\section{Thermodynamic factor of interacting adatoms in one row}

\subsection*{Model and statement}

Pd adatoms in one channel of W(211) are modelled as a lattice gas on a row of $M$ equivalent sites, closed into a ring. Site $i$ has occupation $n_i=0$ or $1$. A single adatom on a site has free energy $\varepsilon$, and each pair of occupied neighbouring sites adds the energy $w$, with $w>0$ for repulsion:
\begin{equation}
E=\varepsilon\sum_{i=1}^{M} n_i+w\sum_{i=1}^{M} n_i n_{i+1},\qquad n_{M+1}=n_1 .
\end{equation}
The coverage is $\theta=\langle N\rangle/M$ with $N=\sum_i n_i$ and $0<\theta<1$. The chemical potential $\mu$ is counted per adatom, and all derivatives are taken at fixed temperature $T$. Define
\begin{equation}
\eta=e^{-w/k_BT},\qquad b=\sqrt{1-4\theta(1-\theta)(1-\eta)} .
\end{equation}
Since $b^2=(1-2\theta)^2+4\theta(1-\theta)\eta$, the root is real and positive for every finite $w$ and $T>0$. The thermodynamic factor in the limit $M\to\infty$ is
\begin{equation}
\Gamma\equiv\frac{\partial(\mu/k_BT)}{\partial\ln\theta}
=\frac{1}{(1-\theta)\sqrt{1-4\theta(1-\theta)\left(1-e^{-w/k_BT}\right)}} .
\label{eq:gamma}
\end{equation}

The factor enters diffusion as follows. Let $a$ be the site spacing and $\rho=\theta/a$ the number of adatoms per length. At uniform temperature and local equilibrium, let the flux be $J=-D_J\,\rho\,\partial(\mu/k_BT)/\partial x$, which defines the jump diffusion coefficient $D_J$. The chain rule gives
\begin{equation}
J=-D_J\,\Gamma\,\frac{\partial\rho}{\partial x},\qquad D=D_J\,\Gamma ,
\end{equation}
where $D$ is the chemical diffusion coefficient and $D_J$ may itself depend on $\theta$.

\subsection*{First derivation: transfer matrix at fixed chemical potential}

With $z=e^{(\mu-\varepsilon)/k_BT}$, the statistical weight of a configuration is a product over neighbouring pairs. Each site factor $z^{n_i}$ is shared equally between the two pairs that contain site $i$. The grand partition function is therefore
\begin{equation}
\Xi=\mathrm{Tr}\,\mathsf T^{M},\qquad
\mathsf T=\begin{pmatrix}1&\sqrt z\\ \sqrt z&z\eta\end{pmatrix},
\end{equation}
and the eigenvalues of $\mathsf T$ are
\begin{equation}
\lambda_\pm=\tfrac12\left[1+z\eta\pm\sqrt{(1-z\eta)^2+4z}\,\right].
\end{equation}
Both $\lambda_++\lambda_-=1+z\eta$ and $\lambda_+-\lambda_-$ are positive, so $r=\lambda_-/\lambda_+$ obeys $|r|<1$. From $\ln\Xi=M\ln\lambda_++\ln(1+r^M)$ follows
\begin{equation}
\frac{\langle N\rangle}{M}=\frac{\partial\ln\lambda_+}{\partial(\mu/k_BT)}
+\frac{r^{M-1}}{1+r^M}\,\frac{\partial r}{\partial(\mu/k_BT)} .
\end{equation}
The second term vanishes as $M\to\infty$, which leaves $\theta=\partial\ln\lambda_+/\partial(\mu/k_BT)$.

The derivative becomes short in the variable
\begin{equation}
y=\frac{\mu-\varepsilon-w}{2k_BT},\qquad z\eta=e^{2y}.
\end{equation}
Then $(1-z\eta)^2+4z=4e^{2y}(\sinh^2y+1/\eta)$, and
\begin{equation}
\lambda_+=e^{y}\left(\cosh y+S\right),\qquad S=\sqrt{\sinh^2y+1/\eta}.
\end{equation}
Because $dS/dy=\sinh y\cosh y/S$,
\begin{equation}
\frac{d}{dy}\ln(\cosh y+S)=\frac{\sinh y\,(1+\cosh y/S)}{\cosh y+S}=\frac{\sinh y}{S}.
\end{equation}
A change of $\mu/k_BT$ by one unit changes $y$ by one half, so
\begin{equation}
\theta=\frac12\left(1+\frac{\sinh y}{S}\right),\qquad
m\equiv2\theta-1=\frac{\sinh y}{S}.
\end{equation}
A second differentiation uses $S^2-\sinh^2y=1/\eta$:
\begin{equation}
\frac{\partial\theta}{\partial(\mu/k_BT)}=\frac14\frac{dm}{dy}
=\frac{\cosh y}{4S}\left(1-\frac{\sinh^2y}{S^2}\right)
=\frac{\cosh y}{4\eta S^3}.
\label{eq:slope}
\end{equation}

It remains to replace $y$ by $\theta$. From $m^2=\sinh^2y/S^2=1-1/(\eta S^2)$,
\begin{equation}
S^2=\frac{1}{\eta(1-m^2)},\qquad
\cosh^2y=1+m^2S^2=\frac{m^2+\eta(1-m^2)}{\eta(1-m^2)} .
\end{equation}
Insertion into Eq.~(\ref{eq:slope}) gives
\begin{equation}
\frac{\partial\theta}{\partial(\mu/k_BT)}=\frac14(1-m^2)\sqrt{m^2+\eta(1-m^2)} .
\end{equation}
Since $1-m^2=4\theta(1-\theta)$, the root equals $b$, and
\begin{equation}
\frac{\partial\theta}{\partial(\mu/k_BT)}=\theta(1-\theta)\,b .
\end{equation}
Dividing $\theta$ by this slope yields $\Gamma=1/[(1-\theta)b]$, which is Eq.~(\ref{eq:gamma}).

\subsection*{Second derivation: counting blocks at fixed adatom number}

Now fix $N$, with $0<N<M$, and let $V=M-N$ be the number of empty sites. The occupied sites form $g\geq1$ blocks, separated by $g$ blocks of empty sites. A block of length $l$ contains $l-1$ neighbour pairs, so the interaction energy is $w(N-g)$.

The $N$ adatoms can be divided into $g$ ordered non-empty blocks in $\binom{N-1}{g-1}$ ways, and the empty sites in $\binom{V-1}{g-1}$ ways. The first block can start at any of $M$ sites. Each configuration is thereby counted $g$ times, once for each block that can be called the first. Hence
\begin{equation}
Z=e^{-N\varepsilon/k_BT}\sum_{g}\frac{M}{g}\binom{N-1}{g-1}\binom{V-1}{g-1}\,\eta^{\,N-g}.
\end{equation}
All terms are positive and there are fewer than $M$ of them. The logarithm of the sum thus exceeds that of its largest term by less than $\ln M$, which vanishes after division by $M$. With $\theta=N/M$ and $\gamma=g/M$, Stirling's formula gives for the logarithm of a term per site, without the part in $\varepsilon$,
\begin{align}
\phi(\theta,\gamma)={}&\theta\ln\theta+(1-\theta)\ln(1-\theta)-2\gamma\ln\gamma
-(\theta-\gamma)\ln(\theta-\gamma)\nonumber\\
&-(1-\theta-\gamma)\ln(1-\theta-\gamma)-(\theta-\gamma)\frac{w}{k_BT}.
\end{align}

The second derivative
\begin{equation}
\frac{\partial^2\phi}{\partial\gamma^2}=-\frac2\gamma-\frac1{\theta-\gamma}-\frac1{1-\theta-\gamma}
\end{equation}
is negative. The first derivative tends to $+\infty$ as $\gamma\to0$ and to $-\infty$ as $\gamma$ approaches the smaller of $\theta$ and $1-\theta$. There is thus one maximum, located by $\partial\phi/\partial\gamma=0$:
\begin{equation}
(\theta-\gamma)(1-\theta-\gamma)=\eta\gamma^2,
\label{eq:pair}
\end{equation}
or
\begin{equation}
(1-\eta)\gamma^2-\gamma+\theta(1-\theta)=0 .
\label{eq:quad}
\end{equation}
The solution is
\begin{equation}
\gamma=\frac{2\theta(1-\theta)}{1+b},\qquad b=1-2(1-\eta)\gamma .
\label{eq:block}
\end{equation}
For $\eta\neq1$ the other root is $(1+b)/[2(1-\eta)]$. It is larger than $1/2$ for $\eta<1$ and negative for $\eta>1$, so it lies outside the allowed interval. For $\eta=1$ the equation is linear and has the solution $\gamma=\theta(1-\theta)$, in agreement with Eq.~(\ref{eq:block}).

The free energy per site is $\varepsilon\theta-k_BT\phi$ at this $\gamma$, and $\mu$ is its derivative with respect to $\theta$. Because $\partial\phi/\partial\gamma=0$, the shift of $\gamma$ does not contribute to this first derivative:
\begin{equation}
\frac{\mu-\varepsilon}{k_BT}=-\frac{\partial\phi}{\partial\theta}
=\frac{w}{k_BT}+\ln\frac{(1-\theta)(\theta-\gamma)}{\theta(1-\theta-\gamma)} .
\label{eq:mu}
\end{equation}
In the next derivative $\gamma$ must vary. Differentiating Eq.~(\ref{eq:quad}) gives
\begin{equation}
\gamma'\equiv\frac{d\gamma}{d\theta}=\frac{1-2\theta}{b} .
\end{equation}
Equation~(\ref{eq:mu}) then yields
\begin{align}
\frac{\partial(\mu/k_BT)}{\partial\theta}
&=-\frac{1}{\theta(1-\theta)}+\frac{1-\gamma'}{\theta-\gamma}+\frac{1+\gamma'}{1-\theta-\gamma}\nonumber\\
&=-\frac{1}{\theta(1-\theta)}+\frac{b(1-2\gamma)-(1-2\theta)^2}{b\,\eta\gamma^2},
\end{align}
where Eq.~(\ref{eq:pair}) supplied the common denominator.

Equation~(\ref{eq:block}) gives $4\theta(1-\theta)=2\gamma(1+b)$, hence $(1-2\theta)^2=1-2\gamma(1+b)$. The numerator becomes
\begin{equation}
b-2b\gamma-1+2\gamma+2b\gamma=b-1+2\gamma=2\eta\gamma .
\end{equation}
The last fraction is therefore $2/(b\gamma)=(1+b)/[b\,\theta(1-\theta)]$, and
\begin{equation}
\frac{\partial(\mu/k_BT)}{\partial\theta}
=\frac{1}{\theta(1-\theta)}\left(\frac{1+b}{b}-1\right)=\frac{1}{\theta(1-\theta)\,b}.
\end{equation}
Multiplication by $\theta$ reproduces Eq.~(\ref{eq:gamma}).

\subsection*{Consequences and a numerical case}

For $w=0$, $b=1$ and $\Gamma=1/(1-\theta)$, the result for site exclusion alone. Repulsion makes $b<1$ and raises $\Gamma$ above this value; attraction makes $b>1$ and lowers it. At half coverage $b=\sqrt\eta$, so that
\begin{equation}
\Gamma\left(\tfrac12\right)=2\,e^{w/2k_BT}.
\end{equation}
Expansion at low coverage gives $\Gamma=1+(3-2\eta)\theta+O(\theta^2)$. The initial slope is negative when $\eta>3/2$, that is, when the attraction satisfies $-w>k_BT\ln(3/2)$.

The block count also gives the mean block length $N/g=\theta/\gamma=(1+b)/[2(1-\theta)]$. At fixed coverage, repulsion shortens the blocks and attraction lengthens them.

Take $T=600$ K and an assumed interaction strength $|w|=60$ meV, so that $|w|/k_BT=1.16$. The model then gives these values of $\Gamma$:
\begin{center}
\begin{tabular}{cccc}
\hline
$\theta$ & repulsion, $w=+|w|$ & $w=0$ & attraction, $w=-|w|$\\
\hline
0.2 & 1.67 & 1.25 & 0.806\\
0.5 & 3.57 & 2 & 1.12\\
0.8 & 6.68 & 5 & 3.23\\
\hline
\end{tabular}
\end{center}
At $\theta=0.2$ the attractive row has $\Gamma<1$, so its chemical diffusion coefficient is smaller than its jump diffusion coefficient. These values belong to the model with the assumed $|w|$.

Repulsion raises $\Gamma$ above the site-exclusion value $1/(1-\theta)$ and attraction lowers it, as the plot of $\Gamma$ against $\theta$ shows for $T=600$ K and $|w|=60$ meV, with $\Gamma$ on a logarithmic scale. The curves for repulsion and for $w=0$ rise throughout, whereas the one for attraction first falls below $\Gamma=1$, passes through a minimum and crosses this line again before half coverage.

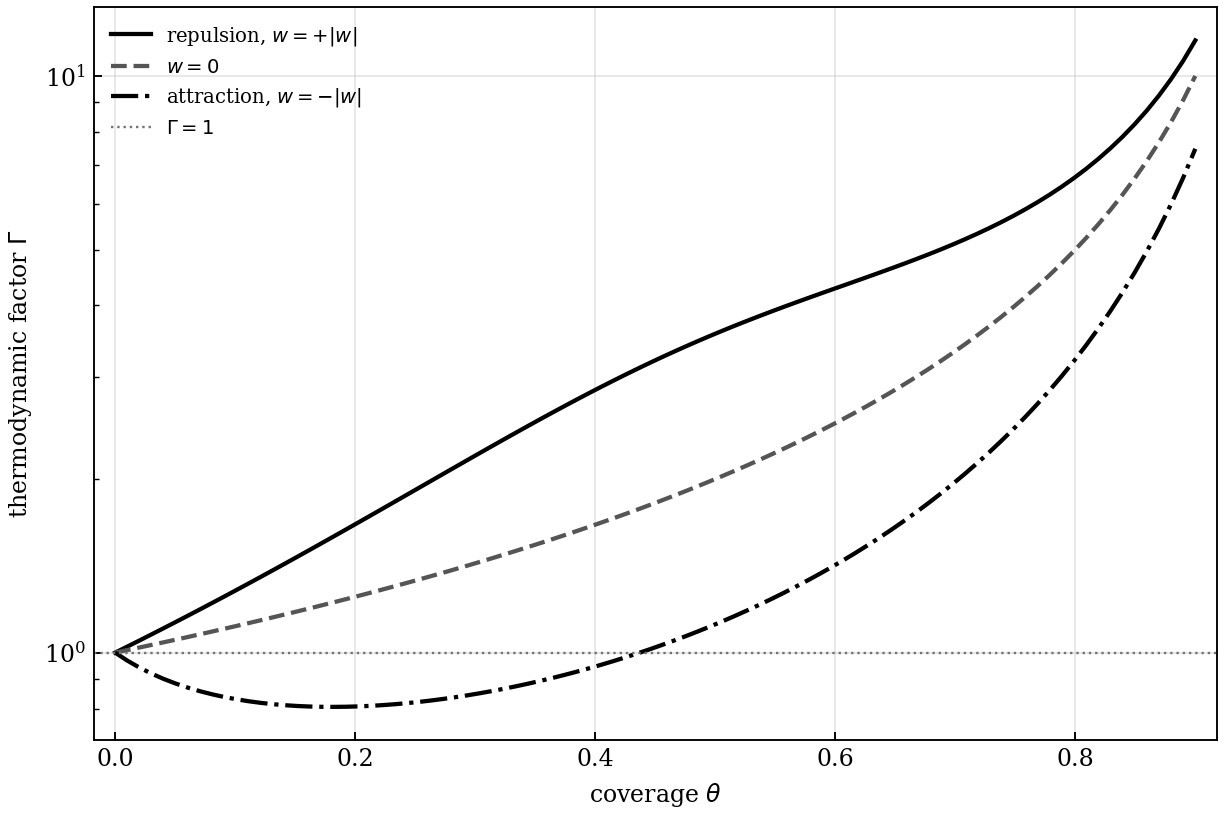

\subsection*{What each route assumes}

Both routes assume equilibrium on equivalent sites, at most one adatom per site, and a fixed $\varepsilon$ and $w$ at the given temperature. Interactions act between nearest neighbours within the row, and different channels do not interact. Both take the limit of a long row at $0<\theta<1$, finite $w$ and $T>0$.

The transfer-matrix route assumes in addition an adatom reservoir that fixes $\mu$ while $N$ fluctuates. It needs a weight that factorises into neighbouring pairs and a largest eigenvalue that is separate in magnitude from the other. The coverage follows from differentiating $\ln\lambda_+$, and $\mu$ is eliminated at the end.

The counting route assumes a fixed $N$ and an energy that depends on the configuration through the number of blocks alone. It needs Stirling's formula for block numbers proportional to $M$ and the dominance of the largest term in $\ln Z/M$. The chemical potential follows from differentiating the limiting free energy per site. No random distribution of neighbours is assumed, because Eq.~(\ref{eq:pair}) determines the block density from the full count.